\section*{Resonant dipole interaction of identical atoms and $C_3$ from the lifetime}

\subsection*{1. Premises and conventions}

Two identical neutral atoms A and B share one excitation: one is in the ground term $S$, the other in an excited term $P$. The interaction energy $U(R)$ is measured from the energy of this pair at infinite separation. Units are SI. The premises are as follows.

\begin{enumerate}
\item[(P1)] The nuclei are fixed at $\mathbf R_A=-\mathbf R/2$ and $\mathbf R_B=+\mathbf R/2$, and the $z$ axis points along $\mathbf R$. Each atom has $N$ electrons.
\item[(P2)] The atomic Hamiltonian is spin-free, so there is no fine or hyperfine structure. The term $S$ has $L=0$ and even parity. The term $P$ has $L=1$ and odd parity and lies $\hbar\omega_0=\hbar ck$ higher. Both have the same electron spin $s$.
\item[(P3)] The charges of each atom lie within a radius $a$ of its nucleus, with $a\ll R$ and $ka\ll1$. The wave functions of the two atoms do not overlap.
\item[(P4)] The matrix elements of the interaction are small compared with the gaps between the $S+P$ level and all other levels of the pair.
\item[(P5)] The atoms are in free space and the radiation field is in its vacuum state. The decay rate $\Gamma$ of $P\to S$ obeys $\Gamma\ll\omega_0$.
\item[(P6)] The pair is in the near zone, $kR\ll1$, and interacts through the instantaneous Coulomb potential. Section 7 drops this premise and recovers its result as a limit.
\end{enumerate}

For the $P$ term we use Cartesian states $|P_x\rangle$, $|P_y\rangle$, $|P_z\rangle$, which transform under rotations like $x$, $y$, $z$. The states of B are translated copies of those of A, with the same axes and phases. In a pair ket $|\alpha\,\beta\rangle$ the first label belongs to A and the second to B.

\subsection*{2. Dipole matrix elements of one atom}

Let the charges $Q_n$ of an atom, nucleus included, have positions $\boldsymbol\rho_n$ relative to the nucleus. The dipole operator is $\mathbf d=\sum_nQ_n\boldsymbol\rho_n$. It is odd under inversion, so it has no elements between states of equal parity:
\begin{equation}
\langle S|d_j|S\rangle=0,\qquad \langle P_i|d_j|P_l\rangle=0 .
\label{eq:parity}
\end{equation}

Now consider $\langle S|d_j|P_i\rangle$. For $i\ne j$, a rotation by $\pi$ about axis $i$ leaves $|S\rangle$ and $|P_i\rangle$ unchanged and reverses $d_j$, so the element vanishes. A rotation by $2\pi/3$ about the direction $(1,1,1)$ permutes the axes cyclically, so the three elements with $i=j$ are equal. The common phase of the $P$ states can be chosen to make them real:
\begin{equation}
\langle S|d_j|P_i\rangle=\langle P_i|d_j|S\rangle=d\,\delta_{ij}.
\label{eq:d}
\end{equation}

This defines $d$: it is the element of one Cartesian component between $S$ and one orbital sublevel of $P$. The sum over all components and sublevels is $\sum_{ij}|\langle S|d_j|P_i\rangle|^2=3d^2$. The operator $\mathbf d$ does not act on spin, so it conserves the spin projection of the atom, and $d$ is independent of that projection.

\subsection*{3. The dipole--dipole operator}

With $n$ running over the charges of A and $n'$ over those of B, the Coulomb energy between the atoms is
\begin{equation}
W=\frac1{4\pi\varepsilon_0}\sum_{n,n'}\frac{Q_nQ_{n'}}{|\mathbf R+\boldsymbol\rho_{n'}-\boldsymbol\rho_n|}.
\label{eq:coulomb}
\end{equation}
By (P3) we may expand in $\boldsymbol\rho_n$ and $\boldsymbol\rho_{n'}$. A term without $\boldsymbol\rho_n$ contains the factor $\sum_nQ_n=0$, and likewise for B. The lowest surviving term is therefore bilinear. It is $-(\boldsymbol\rho_n\cdot\nabla)(\boldsymbol\rho_{n'}\cdot\nabla)R^{-1}$, where $\nabla$ acts on $\mathbf R$ and the minus sign comes from the argument $-\boldsymbol\rho_n$. We need
\begin{equation}
\nabla_i\nabla_j\frac1R=\frac{3\hat R_i\hat R_j-\delta_{ij}}{R^3},\qquad \hat{\mathbf R}=\mathbf R/R .
\end{equation}
Summing over the charges and putting $\hat{\mathbf R}$ along $z$ gives
\begin{equation}
V=\frac{\mathbf d_A\cdot\mathbf d_B-3(\mathbf d_A\cdot\hat{\mathbf R})(\mathbf d_B\cdot\hat{\mathbf R})}{4\pi\varepsilon_0R^3}
=\frac{d_{Ax}d_{Bx}+d_{Ay}d_{By}-2d_{Az}d_{Bz}}{4\pi\varepsilon_0R^3}.
\label{eq:V}
\end{equation}

Each higher term of the expansion is a product of a multipole of A and a multipole of B, of ranks $l_A$ and $l_B$. None of them contributes within the $S+P$ level. If the excitation stays on one atom, the other supplies an $S$--$S$ element. The triangle rule then requires rank $0$, which is the total charge and vanishes. If the excitation changes atom, both atoms supply an $S$--$P$ element, and the triangle rule requires $l_A=l_B=1$. Hence $V$ gives the whole first-order effect of $W$.

\subsection*{4. Degenerate first-order theory}

Fix a spin state of the pair; $V$ does not change it. The unperturbed level then has six orbital states, $|P_i\,S\rangle$ and $|S\,P_i\rangle$ with $i=x,y,z$. Antisymmetrization between the atoms adds terms that contain overlaps, and these vanish by (P3). Matrix elements may thus be taken between simple products.

By (P4), perturbation theory applies, and the first-order shifts are the eigenvalues of $V$ within these six states. Equation \eqref{eq:parity} removes all elements that leave the excitation in place:
\begin{equation}
\langle P_j\,S|V|P_i\,S\rangle=\langle S\,P_j|V|S\,P_i\rangle=0 .
\end{equation}
The elements that transfer it factorize. By \eqref{eq:d}, $\langle S\,P_j|d_{Al}d_{Bl}|P_i\,S\rangle=d^2\delta_{il}\delta_{jl}$ for each component $l$. Inserting this in \eqref{eq:V},
\begin{equation}
\langle S\,P_j|V|P_i\,S\rangle=J_i\,\delta_{ij},\qquad
J_x=J_y=\frac{C_3}{R^3},\qquad J_z=-\frac{2C_3}{R^3},
\label{eq:J}
\end{equation}
with the positive constant
\begin{equation}
C_3\equiv\frac{d^2}{4\pi\varepsilon_0}.
\label{eq:C3def}
\end{equation}

The $6\times6$ matrix splits into three blocks, one for each direction $i$. In the basis $|P_i\,S\rangle$, $|S\,P_i\rangle$ the secular equation is
\begin{equation}
\det\begin{pmatrix}-U&J_i\\ J_i&-U\end{pmatrix}=U^2-J_i^2=0 .
\end{equation}
Its solutions are
\begin{equation}
|i,\sigma\rangle=\frac{|P_i\,S\rangle+\sigma|S\,P_i\rangle}{\sqrt2},\qquad U_{i\sigma}=\sigma J_i,\qquad \sigma=\pm1 .
\label{eq:states}
\end{equation}
The sign $\sigma$ is the symmetry of the state under transfer of the excitation.

Both nuclei lie on the $z$ axis, so the orbital angular momentum about that axis is the sum of the atomic ones. The state $|z,\sigma\rangle$ has projection $0$ and is even under reflection in any plane containing the axis: it is a $\Sigma^+$ state. The combinations $(|x,\sigma\rangle\pm\mathrm i|y,\sigma\rangle)/\sqrt2$ have projections $\pm\hbar$ and form a doubly degenerate $\Pi$ state. Therefore
\begin{equation}
U_\Sigma=-\sigma\,\frac{2C_3}{R^3},\qquad U_\Pi=+\sigma\,\frac{C_3}{R^3}.
\label{eq:U}
\end{equation}

The radial force is $-\mathrm dU/\mathrm dR=3U/R$, so a negative $U$ means attraction. In units of $C_3/R^3$ the six shifts are $-2,-1,-1,+1,+1,+2$. Their sum is zero, so an equal mixture of the six states has no mean first-order shift.

A state with the excitation on A is not stationary, since $|P_i\,S\rangle=(|i,+\rangle+|i,-\rangle)/\sqrt2$. Under $V$ the two parts acquire the phases $\mathrm e^{\mp\mathrm iJ_it/\hbar}$. Apart from a common phase, and for times $t$ short compared with the lifetime,
\begin{equation}
|\psi(t)\rangle=\cos\frac{J_it}{\hbar}\,|P_i\,S\rangle-\mathrm i\sin\frac{J_it}{\hbar}\,|S\,P_i\rangle .
\end{equation}
The excitation has passed completely to B after the time
\begin{equation}
t_i=\frac{\pi\hbar}{2|J_i|}.
\label{eq:transfer}
\end{equation}

\subsection*{5. Inversion symmetry and spin fix the sign}

Let $\mathcal I$ invert all electron coordinates through the midpoint of the nuclei. The nuclei have equal charges, so $\mathcal I$ commutes with the electronic Hamiltonian. Its eigenvalue is $w=+1$ for $g$ states and $w=-1$ for $u$ states. It carries electrons from one atom to the other, so the antisymmetry of the wave function must now be kept.

Let $A^\dagger_{\alpha m}$ create the $N$ electrons of atom A in the orbital state $\alpha$ with spin projection $m$. It is a sum of products of $N$ fermion creation operators. Let $B^\dagger_{\alpha m}$ be its translated copy. Couple the two atomic spins to a total spin $S_{\rm t}=0,1,\dots,2s$ with projection $M$:
\begin{equation}
|\alpha\,\beta\rangle=\sum_{m,m'}\langle s\,m\,s\,m'|S_{\rm t}M\rangle\,A^\dagger_{\alpha m}B^\dagger_{\beta m'}|0\rangle .
\label{eq:pair}
\end{equation}
Three signs arise when $\mathcal I$ acts on $|P_i\,S\rangle$.

\emph{Atomic parity.} Inversion sends the point $\mathbf R_A+\boldsymbol\rho$ to $\mathbf R_B-\boldsymbol\rho$. It thus moves a state to the other nucleus and inverts it about that nucleus:
\begin{equation}
\mathcal IA^\dagger_{P_im}\mathcal I^{-1}=-B^\dagger_{P_im},\qquad
\mathcal IB^\dagger_{Sm'}\mathcal I^{-1}=+A^\dagger_{Sm'} .
\end{equation}
The product of the two factors is $-1$.

\emph{Fermion order.} Restoring the order of \eqref{eq:pair} moves $N$ creation operators past $N$ others. This gives $(-1)^{N^2}=(-1)^N$.

\emph{Spin coupling.} Atom A now carries $m'$ and atom B carries $m$. The exchange symmetry of the Clebsch--Gordan coefficients is
\begin{equation}
\langle s\,m\,s\,m'|S_{\rm t}M\rangle=(-1)^{2s-S_{\rm t}}\langle s\,m'\,s\,m|S_{\rm t}M\rangle .
\end{equation}

The spin $s$ of $N$ electrons is an integer for even $N$ and a half-integer for odd $N$, so $N+2s$ is even. Also $S_{\rm t}$ is an integer. The three signs combine to
\begin{equation}
\mathcal I|P_i\,S\rangle=-(-1)^{N+2s-S_{\rm t}}|S\,P_i\rangle=-(-1)^{S_{\rm t}}|S\,P_i\rangle .
\end{equation}
Since $\mathcal I^2=1$, the same factor takes $|S\,P_i\rangle$ into $|P_i\,S\rangle$. Applying both relations to \eqref{eq:states} gives $\mathcal I|i,\sigma\rangle=w|i,\sigma\rangle$ with
\begin{equation}
w=-(-1)^{S_{\rm t}}\sigma,\qquad\text{or}\qquad \sigma=-(-1)^{S_{\rm t}}w .
\label{eq:sign}
\end{equation}

The elements \eqref{eq:J} do not depend on spin. The spin enters by deciding which inversion label belongs to which $\sigma$. For singlets and triplets, \eqref{eq:U} and \eqref{eq:sign} give:
\begin{center}
\begin{tabular}{cccc}
\hline
$UR^3/C_3$ & $\sigma$ & $S_{\rm t}=0$ & $S_{\rm t}=1$\\
\hline
$-2$ & $+1$ & ${}^1\Sigma_u^+$ & ${}^3\Sigma_g^+$\\
$-1$ & $-1$ & ${}^1\Pi_g$ & ${}^3\Pi_u$\\
$+1$ & $+1$ & ${}^1\Pi_u$ & ${}^3\Pi_g$\\
$+2$ & $-1$ & ${}^1\Sigma_g^+$ & ${}^3\Sigma_u^+$\\
\hline
\end{tabular}
\end{center}
For $s=1/2$ both spin columns occur. For $s=0$, the case ${}^1S_0+{}^1P_1$, the singlet column is the complete list.

\subsection*{6. $C_3$ from the lifetime}

The element $d$ also governs spontaneous emission. Since $ka\ll1$, an atom at $\mathbf r$ couples to the field through $-\mathbf d\cdot\mathbf E(\mathbf r)$. In a periodic box of volume $\mathcal V$ the transverse field is
\begin{equation}
\mathbf E(\mathbf r)=\mathrm i\sum_{\mathbf q,\mu}\sqrt{\frac{\hbar cq}{2\varepsilon_0\mathcal V}}\;\mathbf e_{\mathbf q\mu}\left(a_{\mathbf q\mu}\mathrm e^{\mathrm i\mathbf q\cdot\mathbf r}-a^\dagger_{\mathbf q\mu}\mathrm e^{-\mathrm i\mathbf q\cdot\mathbf r}\right).
\label{eq:field}
\end{equation}
Here $a_{\mathbf q\mu}$ annihilates a photon of wave vector $\mathbf q$ and polarization $\mu=1,2$. The two real unit vectors $\mathbf e_{\mathbf q\mu}$ and $\hat{\mathbf q}$ form an orthonormal triad. In a large box,
\begin{equation}
\sum_\mu e_ie_j=\delta_{ij}-\hat q_i\hat q_j,\qquad
\sum_{\mathbf q}\to\frac{\mathcal V}{(2\pi)^3}\int q^2\,\mathrm dq\,\mathrm d\Omega .
\label{eq:modes}
\end{equation}

Start from $|P_z\rangle$ with no photons. By \eqref{eq:d} and \eqref{eq:field}, the squared matrix element to $|S\rangle$ with one photon is $\hbar cq\,d^2e_z^2/(2\varepsilon_0\mathcal V)$. The polarization sum of $e_z^2$ is $\sin^2\theta$, where $\theta$ is the angle between $\mathbf q$ and $z$. Under (P5) Fermi's golden rule applies:
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\int\frac{q^2\,\mathrm dq}{(2\pi)^3}\,\frac{\hbar cq\,d^2}{2\varepsilon_0}\,\delta(\hbar cq-\hbar ck)\int\mathrm d\Omega\,\sin^2\theta .
\end{equation}
The delta function sets $q=k$ and supplies a factor $1/(\hbar c)$. The angular integral is $8\pi/3$. Thus
\begin{equation}
\Gamma=\frac{k^3d^2}{3\pi\varepsilon_0\hbar}.
\label{eq:Gamma}
\end{equation}
By rotational symmetry every sublevel of $P$ decays at this rate. No degeneracy factor appears, because the lower term has a single orbital state and the spin state is conserved.

By convention $\Gamma$ is the decay rate of the population, not of the amplitude. If $\tau$ is the lifetime of $P$ and $b$ the fraction of its decays that end in $S$, then $\Gamma=b/\tau$. Eliminate $d^2$ between \eqref{eq:C3def} and \eqref{eq:Gamma}, and write $\lambda=2\pi/k$ for the vacuum wavelength:
\begin{equation}
\boxed{\,C_3=\frac{d^2}{4\pi\varepsilon_0}=\frac{3\hbar\Gamma}{4k^3}=\frac{3\hbar b}{4\tau}\left(\frac{\lambda}{2\pi}\right)^3 .}
\label{eq:C3}
\end{equation}
Together with \eqref{eq:U} and \eqref{eq:sign}, this gives the first-order potentials under (P1)--(P6):
\begin{equation}
\boxed{\,U_\Sigma=-\sigma\,\frac{3\hbar\Gamma}{2(kR)^3},\qquad U_\Pi=+\sigma\,\frac{3\hbar\Gamma}{4(kR)^3},\qquad \sigma=-(-1)^{S_{\rm t}}w .}
\label{eq:final}
\end{equation}
The wavelength and the decay rate determine all these first-order curves; no atomic wave function has to be computed. For $kR\ll1$ the shifts are large compared with $\hbar\Gamma$.

\subsection*{7. Photon exchange and the near-zone limit}

Now drop (P6) and take $b=1$. In the multipolar form of quantum electrodynamics the coupling is $-\mathbf d_A\cdot\mathbf E(\mathbf R_A)-\mathbf d_B\cdot\mathbf E(\mathbf R_B)$. The operator \eqref{eq:field} then stands for the transverse displacement field divided by $\varepsilon_0$, and there is no separate Coulomb term between the atoms. We form the second-order effective Hamiltonian at the unperturbed energy. The added premise is that the amplitudes of the six states change little during the times $1/\omega_0$ and $R/c$.

The diagonal elements describe an atom that reabsorbs its own photon, and they do not depend on $R$. Their real part is included in $\omega_0$. Their imaginary part is $-\hbar\Gamma/2$.

The transfer $|P_i\,S\rangle\to|S\,P_j\rangle$ has two intermediate states. If A emits first, the intermediate state is $|S\,S\rangle$ with one photon, and the energy denominator is $\hbar c(k-q)$. If B emits first, it is $|P_i\,P_j\rangle$ with one photon, and the denominator is $-\hbar c(k+q)$. The transfer element is the sum
\begin{equation}
T_{ij}=\sum_{\mathbf q,\mu}\frac{q\,d^2}{2\varepsilon_0\mathcal V}\,e_ie_j\left[\frac{\mathrm e^{\mathrm i\mathbf q\cdot\mathbf R}}{k-q+\mathrm i0}-\frac{\mathrm e^{-\mathrm i\mathbf q\cdot\mathbf R}}{k+q}\right],
\end{equation}
where $+\mathrm i0$ selects outgoing waves. The sum is defined with a factor $\mathrm e^{-\eta q}$, and $\eta\to0^+$ is taken at fixed $R>0$.

Use \eqref{eq:modes}. On a plane wave, $q_iq_j$ can be replaced by $-\nabla_i\nabla_j$, and the angular mean of the plane wave is $\sin(qR)/(qR)$. Hence
\begin{equation}
\int\frac{\mathrm d\Omega}{4\pi}(\delta_{ij}-\hat q_i\hat q_j)\,\mathrm e^{\pm\mathrm i\mathbf q\cdot\mathbf R}=\frac{D_{ij}}{q^2}\,\frac{\sin qR}{qR},\qquad D_{ij}=\nabla_i\nabla_j-\delta_{ij}\nabla^2 .
\end{equation}
The two denominators now combine to $2q/(k^2-q^2+\mathrm i0)$. The resulting integrand is even in $q$, so
\begin{equation}
T_{ij}=\frac{d^2}{4\pi^2\varepsilon_0}\,D_{ij}\,\frac1R\int_{-\infty}^{\infty}\frac{q\sin qR}{k^2-q^2+\mathrm i0}\,\mathrm dq .
\end{equation}

Replace $\sin qR$ by $\mathrm e^{\mathrm iqR}/\mathrm i$; the added cosine part is odd and integrates to zero. Close the contour in the upper half plane. It encloses the pole $q=k+\mathrm i0$, where $q\,\mathrm e^{\mathrm iqR}/(k^2-q^2)$ has the residue $-\mathrm e^{\mathrm ikR}/2$. The integral is therefore $-\pi\mathrm e^{\mathrm ikR}$. For $R>0$ the function $G=\mathrm e^{\mathrm ikR}/R$ obeys $\nabla^2G=-k^2G$, which gives
\begin{equation}
T_{ij}=-C_3\,(k^2\delta_{ij}+\nabla_i\nabla_j)\,G .
\end{equation}
On the $z$ axis, $\nabla_z^2G=G''$ and $\nabla_x^2G=\nabla_y^2G=G'/R$, while the mixed derivatives vanish. With $\xi=kR$,
\begin{equation}
T_{zz}=-\frac{2C_3}{R^3}(1-\mathrm i\xi)\,\mathrm e^{\mathrm i\xi},\qquad
T_{xx}=T_{yy}=\frac{C_3}{R^3}(1-\mathrm i\xi-\xi^2)\,\mathrm e^{\mathrm i\xi}.
\label{eq:T}
\end{equation}
For $\xi\to0$ these tend to the elements $J_i$ of \eqref{eq:J}, in size and in sign.

The tensor $T_{ij}$ is even in $\mathbf R$, so the reverse transfer has the same element. The eigenstates are still \eqref{eq:states}, now with complex energies $\sigma T_{ii}-\mathrm i\hbar\Gamma/2$. The real parts are the potentials \eqref{eq:U} multiplied by
\begin{equation}
\begin{aligned}
f_\Sigma&=\cos\xi+\xi\sin\xi=1+\tfrac12\xi^2+O(\xi^4),\\
f_\Pi&=(1-\xi^2)\cos\xi+\xi\sin\xi=1-\tfrac12\xi^2+O(\xi^4).
\end{aligned}
\label{eq:f}
\end{equation}
The leading retardation correction to \eqref{eq:final} thus has relative magnitude $(kR)^2/2$.

The retarded shifts $|fU|$ merge with the near-zone shifts $|U|$ for $\xi\ll1$, where on logarithmic axes they follow two parallel lines of slope $-3$, with $\Sigma$ a factor of $2$ above $\Pi$. In units of $\hbar\Gamma$ the curves depend only on $\xi$ and are the same for both signs of $\sigma$. As $\xi$ grows, retardation first strengthens the $\Sigma$ shift and weakens the $\Pi$ shift, but somewhat beyond $\xi=1$ the $\Pi$ curve crosses its near-zone line and rises well above it.

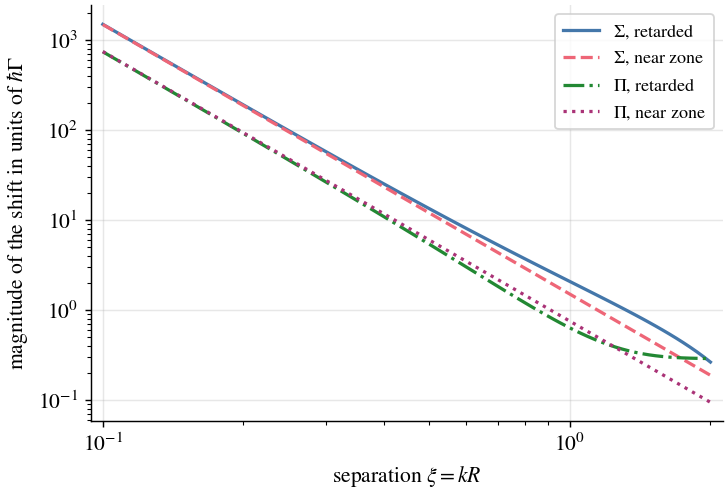

The imaginary parts give the decay rates of the pair, $\Gamma_{\rm pair}=\Gamma-2\sigma\,\mathrm{Im}\,T_{ii}/\hbar$. With \eqref{eq:C3} these become $\Gamma_{\rm pair}=\Gamma(1+\sigma\gamma)$, where
\begin{equation}
\begin{aligned}
\gamma_\Sigma&=\frac{3(\sin\xi-\xi\cos\xi)}{\xi^3}=1-\frac{\xi^2}{10}+O(\xi^4),\\
\gamma_\Pi&=\frac{3(\xi^2\sin\xi-\sin\xi+\xi\cos\xi)}{2\xi^3}=1-\frac{\xi^2}{5}+O(\xi^4).
\end{aligned}
\label{eq:rates}
\end{equation}
As $\xi\to0$, the states with $\sigma=+1$ decay at $2\Gamma$, and the rates of those with $\sigma=-1$ tend to zero. In the near zone the widths are thus at most $2\hbar\Gamma$, while the splittings grow as $\xi^{-3}$, so the four curves are resolved.

\subsection*{8. Numerical illustration: a model of Sr ${}^1S_0+{}^1P_1$}

Take a model atom with just the two terms ${}^1S_0$ and ${}^1P_1$, so that $s=0$ and $b=1$. Give it the wavelength of the strontium line, $\lambda=461$ nm, and an assumed lifetime $\tau=5$ ns. All the numbers below are those of this model.

The inputs give $1/k=73.4$ nm, $\omega_0/2\pi=650$ THz and $\Gamma/2\pi=31.8$ MHz. Let $e$ be the elementary charge, $a_0$ the Bohr radius, $E_{\rm h}$ the hartree and $h=2\pi\hbar$. Equations \eqref{eq:Gamma} and \eqref{eq:C3} yield
\begin{equation}
d=3.11\,ea_0,\qquad
C_3=9.67\,E_{\rm h}a_0^3,\qquad
C_3/h=9.43\ \mathrm{THz\,nm^3}.
\end{equation}

Place the atoms at $R=10$ nm, with (P3) taken to hold. Then $\xi=0.136$ and $C_3/(hR^3)=9.43$ GHz, or $C_3/R^3=296\,\hbar\Gamma$. The table lists the near-zone shifts \eqref{eq:final}, the shifts with the factors \eqref{eq:f}, and the decay rates from \eqref{eq:rates}.
\begin{center}
\begin{tabular}{ccccc}
\hline
State & $\sigma$ & $U/h$ (GHz) & $fU/h$ (GHz) & $\Gamma_{\rm pair}/\Gamma$\\
\hline
${}^1\Sigma_u^+$ & $+1$ & $-18.86$ & $-19.03$ & $1.9981$\\
${}^1\Pi_g$ & $-1$ & $-9.43$ & $-9.34$ & $0.0037$\\
${}^1\Pi_u$ & $+1$ & $9.43$ & $9.34$ & $1.9963$\\
${}^1\Sigma_g^+$ & $-1$ & $18.86$ & $19.03$ & $0.0019$\\
\hline
\end{tabular}
\end{center}

The other pair levels of the model, $S+S$ and $P+P$, lie $\hbar\omega_0$ away. The shifts are more than four orders of magnitude smaller than this gap, as (P4) requires. Retardation changes each shift by less than one percent, in keeping with (P6). The transfer times \eqref{eq:transfer} are $13.3$ ps for $\Sigma$ and $26.5$ ps for $\Pi$ polarization, both below a hundredth of $\tau$. Of the two attractive states, ${}^1\Sigma_u^+$ has the lifetime $2.50$ ns and ${}^1\Pi_g$ the lifetime $1350$ ns.